ISLAND DENSITY WITH AN ATTACHMENT BARRIER: A WRONG ATTEMPT AND ITS REPAIR

The attempt in section 2 is wrong. It takes the island-density law for a surface on which an attachment barrier acts at stable islands alone, and applies it to a surface on which the barrier also blocks attachment to subcritical and critical clusters. At each line marked "Predict", settle on an answer before reading on.

1. The model

GaAs islands one layer high grow on a flat, Bi-covered GaAs surface. Arsenic is taken to be in excess, so there is one mobile species, the Ga adatom, and each attachment adds one GaAs unit, counted below as one atom. The Bi stays on top and is represented by an extra barrier E_b that an adatom must cross to join another adatom, a small cluster or an island. "Blocked" means slowed by this barrier. Every deposited atom starts as an adatom. Desorption, substrate steps, cluster motion and coalescence are left out.

Lengths are in units of the site spacing a, and densities are per site. The flux F is in monolayers per second, the coverage is θ = Ft, the adatom density is n and the density of stable islands is N. With attempt frequency ν and hopping barrier E_d, the diffusion coefficient D and the barrier factor p are

D = ν exp(−E_d/k_BT),   p = exp(−E_b/k_BT).

Clusters up to the critical size i are called small and can lose atoms; larger ones are stable. A small cluster of j atoms has density n_j and binding energy U_j, counted positive from j free adatoms. Write w_j = exp(U_j/k_BT), so that w₁ = 1, and abbreviate w_i as w.

There are four further premises.

(a) Capture is attachment-limited: n is uniform, and each site along an island edge captures pDn atoms per second.

(b) Islands are compact. Each is treated as a circle of the mean size θ/N, with radius r = √(θ/(πN)).

(c) Small clusters are in a steady state. Their capture numbers and configurational weights are assumed to be one, and the atoms they take up are left out of the adatom balance.

(d) Growth has two stages. In the first, capture is omitted and n = θ. In the second, capture by islands balances deposition. The stages are joined at the coverage θ₀ where they give the same n, and we consider θ > θ₀.

The conditions are T = 600 K, F = 0.1 monolayers per second and θ = 0.1. The assumed parameters are a = 0.4 nm, ν = 10¹³ s⁻¹, E_d = 0.6 eV, E_b = 0.35 eV, i = 2 and U₂ = 0.1 eV. They give D = 9.12 × 10⁷ s⁻¹, p = 0.00115 and w = 6.92. All numerical results belong to this model and are not measured properties of GaAs or Bi.

2. The wrong attempt

The plan is to take over the law for blocked island edges line by line. One of the lines is false for this surface.

The islands capture atoms at the total rate

C = 2πr · pDn · N = 2√π pDn √(Nθ).   (1)

In the second stage C = F, so

n = 1/[A√(Nθ)],   with A = 2√π pD/F.   (2)

Small clusters close to equilibrium with the adatoms obey the law of mass action, here called the Walton relation:

n_i = w n^i.   (3)

A stable island is born when a critical cluster gains one atom, and the attempt writes the rate of this event as

J = D n n_i = D w n^(i+1).   (4)

Dividing by F changes time into coverage:

dN/dθ = B n^(i+1),   (5)

where the attempt has B = Dw/F.

Predict: when (2) is inserted in (5), which power of N appears after integration?

The power is (i+3)/2, because n^(i+1) brings N^(−(i+1)/2) to the right side. The integration needs a starting value. In the first stage n = θ, so N reaches N₀ = Bθ₀^(i+2)/(i+2). Setting n = θ₀ and N = N₀ in (2) gives

θ₀ = [(i+2)/(A²B)]^(1/(i+5)).   (6)

In the second stage

N^((i+1)/2) dN = B A^(−(i+1)) θ^(−(i+1)/2) dθ.

Integrate from θ₀, and use N₀ = 1/(A²θ₀³) to write the starting term as N₀^((i+3)/2) = B A^(−(i+1)) θ₀^((1−i)/2)/(i+2). Then

N^((i+3)/2) = B A^(−(i+1)) G,   (7)

G = θ₀^((1−i)/2)/(i+2) + [(i+3)/2] ∫ x^(−(i+1)/2) dx,   (8)

with the integral running from x = θ₀ to x = θ. For i = 2 this coverage factor is G = 21/(4√θ₀) − 5/√θ. Inserting A and B gives

N = [wG/(2√π p)^(i+1)]^(2/(i+3)) (F/D)^(2i/(i+3)).   (9, wrong for this surface)

The attempt ends with the wrong answer N/a² = 5.55 × 10¹¹ cm⁻².

3. The symptom

Predict: raise E_b until p is ten times smaller, keep the binding energies and D unchanged, and lower F tenfold as well. What must happen to N at the same coverage?

Nothing can happen to it. Deposition is ten times slower, and so is every attachment. By detailed balance, every detachment is ten times slower too, since the binding energies are unchanged. Hopping keeps its speed, but under premise (a) its role is to keep n uniform, and it sets no rate in the balance equations. The same sequence of states is therefore passed through on a slower clock. At fixed coverage and binding energies, N must depend on F, p and D through the single ratio F/(pD).

Equation (9) fails this clock test. It contains F^i/(D^i p^(i+1)), which has one power of 1/p too many. Under the change just described A stays fixed while the attempt's B grows tenfold, and (6) to (8) raise the density by a factor of 2.70, where the factor must be 1.

4. The faulty line

Predict: which of (1) to (4) is responsible? In a correct nucleation rate, will the barrier appear as p^i, one factor for each atom added in building a stable island, or as p?

Equations (1) and (2) concern stable islands and already contain the barrier. To examine (3) and (4), let attachment to small clusters carry a factor q, with q = 1 if they are open and q = p if they are blocked. A cluster of size j gains atoms at the rate qDn. For j < i, detailed balance fixes the rate at which a cluster of size j+1 loses one as qD w_j/w_(j+1): the departing atom crosses the same barrier.

In the steady state the same net current J passes through every size:

J = qD [n n_j − (w_j/w_(j+1)) n_(j+1)].

For j = i the loss term is absent. Define y_j = n_j/(w_j n^j) for j ≤ i, so that y₁ = 1, and put y_(i+1) = 0. Each step then reads

J/(qD w_j n^(j+1)) = y_j − y_(j+1).

Adding the steps from j = 1 to i makes the right sides sum to 1, and so

J = qD / Σ_j [1/(w_j n^(j+1))].   (10)

For i = 2 this is J = qDwn³/(1 + wn). We take as a premise that the term j = i dominates the sum, which for i = 2 means wn ≪ 1 and is the condition of near equilibrium used in (3). Then

J = qD w n^(i+1),   n_i = J/(qDn) = w n^i.   (11)

The factor q cancels from the cluster populations, because it slows their growth and decay equally. The Walton relation (3) survives. The last attachment has no reverse step, and its factor q remains, to the first power.

The faulty line is (4). It sets q = 1, which describes a surface with blocked islands and open small clusters. Under the stated premises, (9) is the law for that surface. Our surface has q = p.

5. The mended derivation

Replace (4) by J = pDw n^(i+1). Equation (5) keeps its form, now with

B = pDw/F.

The steps from (5) to (8) did not use the value of B, so they stand. Inserting A and the new B in (6) and (7) gives

θ₀ = [(i+2)/(4πw)]^(1/(i+5)) [F/(pD)]^(3/(i+5)),   (12)

N = [wG/(2√π)^(i+1)]^(2/(i+3)) [F/(pD)]^(2i/(i+3)).   (13)

Both depend on the flux and the kinetic rates through F/(pD), so the clock test is passed. The rate that competes with deposition is pD = ν exp[−(E_d + E_b)/k_BT].

Predict: could the power of F have exposed the mistake? And does fixing θ and T make N strictly proportional to F^(2i/(i+3))?

Both answers are no. Equations (9) and (13) share the explicit factor F^(2i/(i+3)). That is the whole flux dependence when G is held fixed, but at fixed θ the factor G still depends on F through θ₀ ∝ F^(3/(i+5)).

For i = 1, equation (8) gives G = 1/3 + 2 ln(θ/θ₀). The density then follows F^(2i/(i+3)) = F^(1/2), multiplied by the square root of this logarithmic factor.

For i ≥ 2 the integral in (8) converges at large θ and is controlled by its lower end. When θ ≫ θ₀, G is proportional to θ₀^((1−i)/2), and (6) and (7) combine to give

N ∝ A^(−2(i+2)/(i+5)) B^(3/(i+5)).   (14)

Since A and B are both proportional to 1/F, the flux exponent in this limit is (2i+1)/(i+5), for open and for blocked small clusters alike. For i = 2 it is 5/7, against 4/5 at fixed G. At finite coverage, differentiating (7) with G = 21/(4√θ₀) − 5/√θ gives, for i = 2,

d ln N/d ln F = 4/5 − 9/(20G√θ₀).   (15)

6. The size of the error

Predict: does the attempt give too many islands or too few?

It gives too many, since it lets nuclei form without paying for the barrier. For the model of GaAs on the Bi-covered surface, with θ₀ and G evaluated separately for each version:

Joining coverage θ₀: wrong 6.44 × 10⁻⁴; mended 0.00169
Coverage factor G: wrong 191; mended 112
Island density N/a²: wrong 5.55 × 10¹¹ cm⁻²; mended 2.99 × 10¹⁰ cm⁻²
Island spacing a/√N: wrong 13.4 nm; mended 57.9 nm
Atoms per island θ/N: wrong 113; mended 2090
Flux exponent (15): wrong 0.707; mended 0.702

The flux exponents differ by less than one part in fifty, while the density is too high by a factor of 18.6. Dividing (9) by (13) shows where this factor comes from:

N_wrong/N_mended = p^(−2/(i+3)) (G_wrong/G_mended)^(2/(i+3)).   (16)

The missing barrier factor contributes 15.0 directly, and the earlier end of the first stage contributes a further 1.24. In the limit (14) the ratio becomes p^(−3/(i+5)) = exp[3E_b/((i+5)k_BT)], which is 18.2 here. The error therefore grows with the barrier and with falling temperature.

The wrong and mended densities run almost parallel when plotted against the flux on logarithmic axes, here at T = 600 K, θ = 0.1 and E_b = 0.35 eV, with the other parameters unchanged. The gap between them, a factor of 18.6 at F = 0.1 monolayers per second, hardly changes over the range shown. The mistake shows in the height of the curve and scarcely at all in its slope.

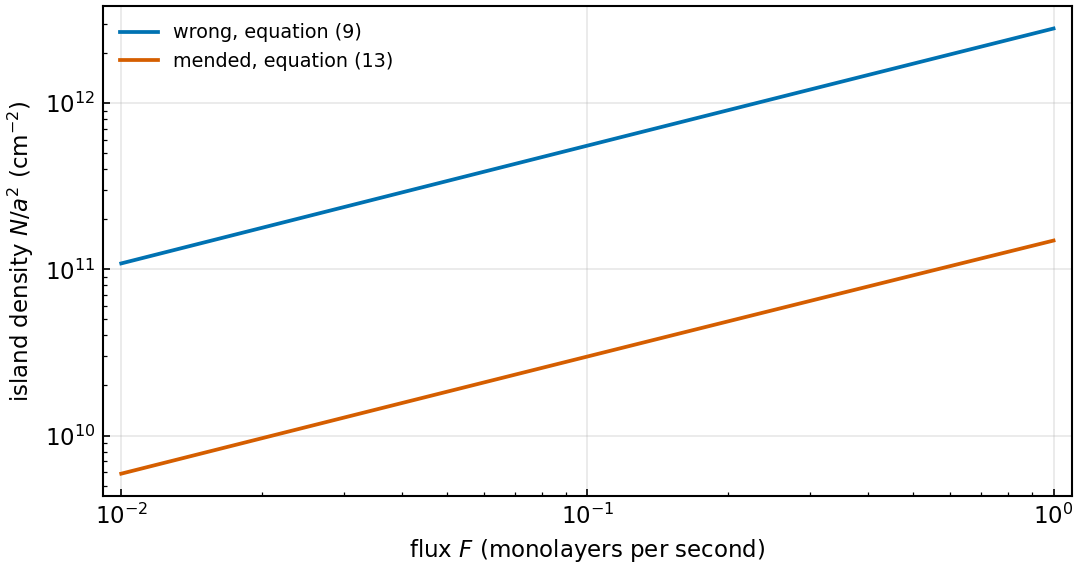

The mended solution can be checked against the near-equilibrium condition, the steady state in premise (c) and the uniform n in premise (a). The adatom density peaks at θ₀, where wn = 0.0117. The lifetime w/(pD) of a dimer is a fraction 0.00390 of the duration θ₀/F of the first stage. For premise (a), give each island a circular cell of radius L with πL²N = 1, so that L/r = 1/√θ. A diffusion current of at most 2πr·pDn crosses each circle between L and r, so the adatom density falls across the cell by at most the fraction pr ln(L/r) = 0.0341. All three ratios are below one twentieth.

Predict: suppose the mended density is handed to someone who knows every parameter except E_b and who finds E_b from (9). Is the inferred barrier too high or too low?

It is too low, because (9) makes each increase of the barrier produce too many extra islands. In the limit (14) the wrong density varies as p^(−2(i+2)/(i+5)) and the mended one as p^(−(2i+1)/(i+5)), with the same coefficient. Equating them gives an inferred barrier of (2i+1)/(2i+4) times the true one, or 5/8 for i = 2. Solving (9) with the full coverage factor gives 0.217 eV, where the model's barrier is 0.35 eV.